DC CURRENT FROM A FLOQUET SCATTERING MATRIX: RESPONSE OF A TWO-BARRIER PUMP

Question. Two equal oscillating barriers stand 200 nm apart in a single-channel 2DEG wire between equal reservoirs. The left barrier leads by a quarter period. What happens to the dc current if one alters (1) the phase lag, (2) the spacing, (3) the frequency, (4) the temperature, (5) one chemical potential?

1. The result used

Premises: non-interacting electrons, independent reservoirs with occupations f_a, periodic drive ω, E_n = E + nħω.
S_ab(E_n,E) is the flux-normalised amplitude from lead b at E to lead a at E_n. Sums run over propagating sidebands, since evanescent ones carry no flux into the leads.
Convention: I_a is e > 0 times the electron flow from the scatterer into lead a, per spin orientation. The electric current in that direction is −I_a.

Outgoing occupation, time-averaged:
f_a,out(E) = Σ_(b,n) |S_ab(E,E_n)|² f_b(E_n).
Current: I_a = (e/h) ∫dE [f_a,out(E) − f_a(E)].
Unitarity, Σ_(b,n) |S_ab(E,E_n)|² = 1, lets f_a(E) be put under the same sum. Relabelling the energies gives

I_a = (e/h) ∫dE Σ_(b,n) |S_ab(E_n,E)|² [f_b(E) − f_a(E_n)].

Unitarity in the other index, Σ_(a,n) |S_ab(E_n,E)|² = 1, gives Σ_a I_a = 0.
No blocking factor 1 − f_a appears: f_a,out is a weighted mean of the f_b with total weight 1, so it cannot exceed 1.

2. The pump current

Barriers at x_1 = −L/2 and x_2 = +L/2:
V(x,t) = Σ_j 2u[1 + cos(ωt + φ_j)] δ(x − x_j), Δ = φ_1 − φ_2.
Work to second order in u. For equal reservoirs the n = 0 terms cancel, and sidebands with |n| ≥ 2 have probabilities of fourth order or higher. This leaves n = ±1.

The part u exp(−iφ_j − iωt) raises the energy by ħω; its conjugate lowers it. With the outgoing Green function, each amplitude is a sum over the two barriers of u × (drive phase) × (path phase), divided by iħ√(v_0v_1).
Let k_0, v_0 belong to E and k_1, v_1 to E_1. Put g = u²/(ħ²v_0v_1), q = k_1 − k_0, K = k_0 + k_1. Into the right lead R:

up, E → E_1: 2g[2 + cos(Δ − qL) + cos(Δ − KL)]
down, E_1 → E: 2g[2 + cos(Δ − qL) + cos(Δ + KL)]

The q terms come from transmission, the K terms from reflection. Up and down enter with opposite signs, so transmission cancels:

I_R = (e/h) ∫dE [f(E) − f(E + ħω)] 4g sin Δ sin KL.

Now linearise k(E) about the Fermi level μ, hold g at its value g_F there, and extend the energy integral to −∞. With ν = ω/2π, y = ωL/v_F and X = 2πk_BTL/(ħv_F):

I_R = 4eν g_F sin Δ sin(2k_FL) · (sin y)/y · X/sinh X.

The factor in y averages the interference over the window ħω. The factor in X averages it over the thermal spread and equals 1 at T = 0.

3. Reference case

Assumed model parameters: mass 0.07 m_e, μ = 9 meV above the subband bottom, u = 2 meV nm, ν = 5 GHz. Take T = 0 and Δ = π/2.
Then v_F = 2.13 × 10⁵ m/s, g_F = 2.04 × 10⁻⁴, 2k_FL = 51.4 rad and sin(2k_FL) = 0.921.
I_R = 0.602 pA: electrons flow to the right.

Each change below starts from this case, with all else fixed.

4. Five changes

(1) Phase lag π/2 → π

Reasoning. At lag π, a mirror reflection exchanges the barriers and a half-period shift restores the drive. A dc current does not see the shift, so I_R = I_L. But I_R + I_L = 0. Both vanish.

Calculation. sin Δ falls from 1 to 0, so I_R = 0. Between π and 2π, sin Δ is negative and the flow runs to the left.

(2) Spacing 200 nm → 212 nm

Reasoning. The current lives on interference between reflections from the two barriers. Lengthening the wire section by δL adds 2k_FδL to the phase. A quarter Fermi wavelength, 12.2 nm, adds π and reverses sin(2k_FL). The change made here is close to that: expect a reversed current of similar size.

Calculation. The added phase is 3.09 rad, and sin(2k_FL) becomes −0.898.
I_R = −0.587 pA, which is −0.975 times the reference.

(3) Frequency 5 GHz → 100 GHz

Reasoning. At T = 0 the factor f(E) − f(E + ħω) opens a window of width ħω. A wider window admits more electrons, so the current grows with its sign kept. Proportional growth would give a factor 20.0. Across the wider window, however, the interference phase varies more, and the average is reduced.

Calculation. y rises from 0.0295 to 0.591, and (sin y)/y becomes 0.943.
I_R = 11.4 pA, a factor 18.9.

(4) Temperature 0 → 2 K

Reasoning. Heating does not unlock blocked final states, because the result has no blocking factors. It spreads the weight f(E) − f(E + ħω) over more energies while its integral stays ħω. Here k_BT = 0.172 meV exceeds ħω = 0.0207 meV. Different energies carry different phases KL, so the current falls. The thermal factor X/sinh X is positive: no reversal.

Calculation. X = 1.55 and X/sinh X = 0.690.
I_R = 0.416 pA.

The spacing L is varied in the plot of the pump current I_R at T = 0 and at 2 K, with Δ = π/2, ν = 5 GHz, μ = 9 meV, u = 2 meV nm and mass 0.07 m_e held fixed. Between 200 nm and 212 nm both currents change from positive to negative, crossing zero at the same spacing. Heating reduces the size of the current in either direction but does not reverse it.

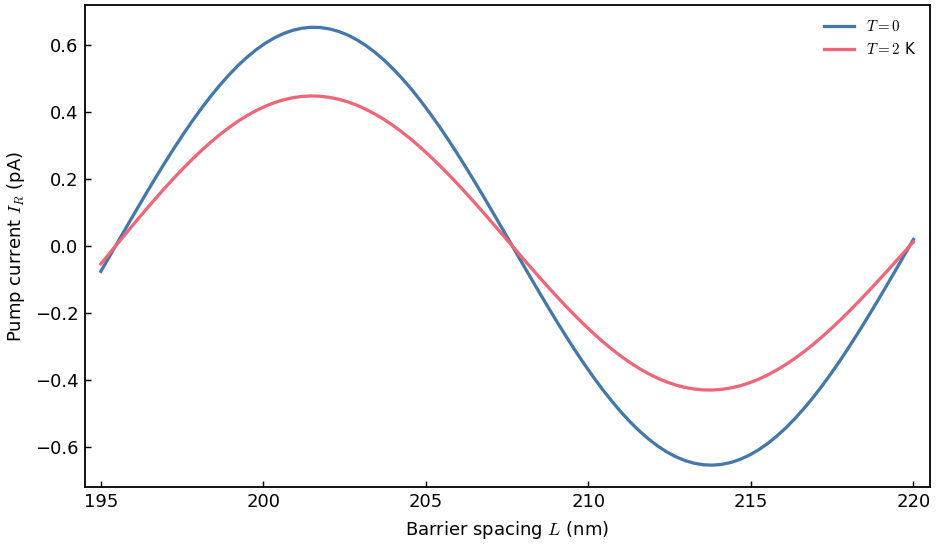

(5) Right chemical potential raised by δμ = 5 × 10⁻⁵ meV

Reasoning. The elastic term n = 0, b = L no longer cancels. It drives electrons from right to left with a probability that is 1 at zeroth order in u, whereas the pump works at order u². A δμ far below ħω can therefore reverse the total.

Calculation. Count δμ as of order g_Fħω and keep terms up to order g_F. The added current is −(e/h)δμ = −1.94 pA.
The total is I_R = −1.33 pA: the flow is now to the left. It would vanish at δμ = hI_R/e, with I_R the reference current, which is 1.55 × 10⁻⁵ meV.

5. Answers side by side

Phase lag to π: current zero.
Longer spacing: sign reversed, factor −0.975.
Higher frequency: sign kept, factor 18.9.
Warmer reservoirs: sign kept, factor 0.690.
Raised right potential: sign reversed, factor −2.22.

The first four changes act through the inelastic terms n = ±1. The fifth acts through n = 0. These numbers belong to the assumed model, to the orders in u stated and with the linearised dispersion.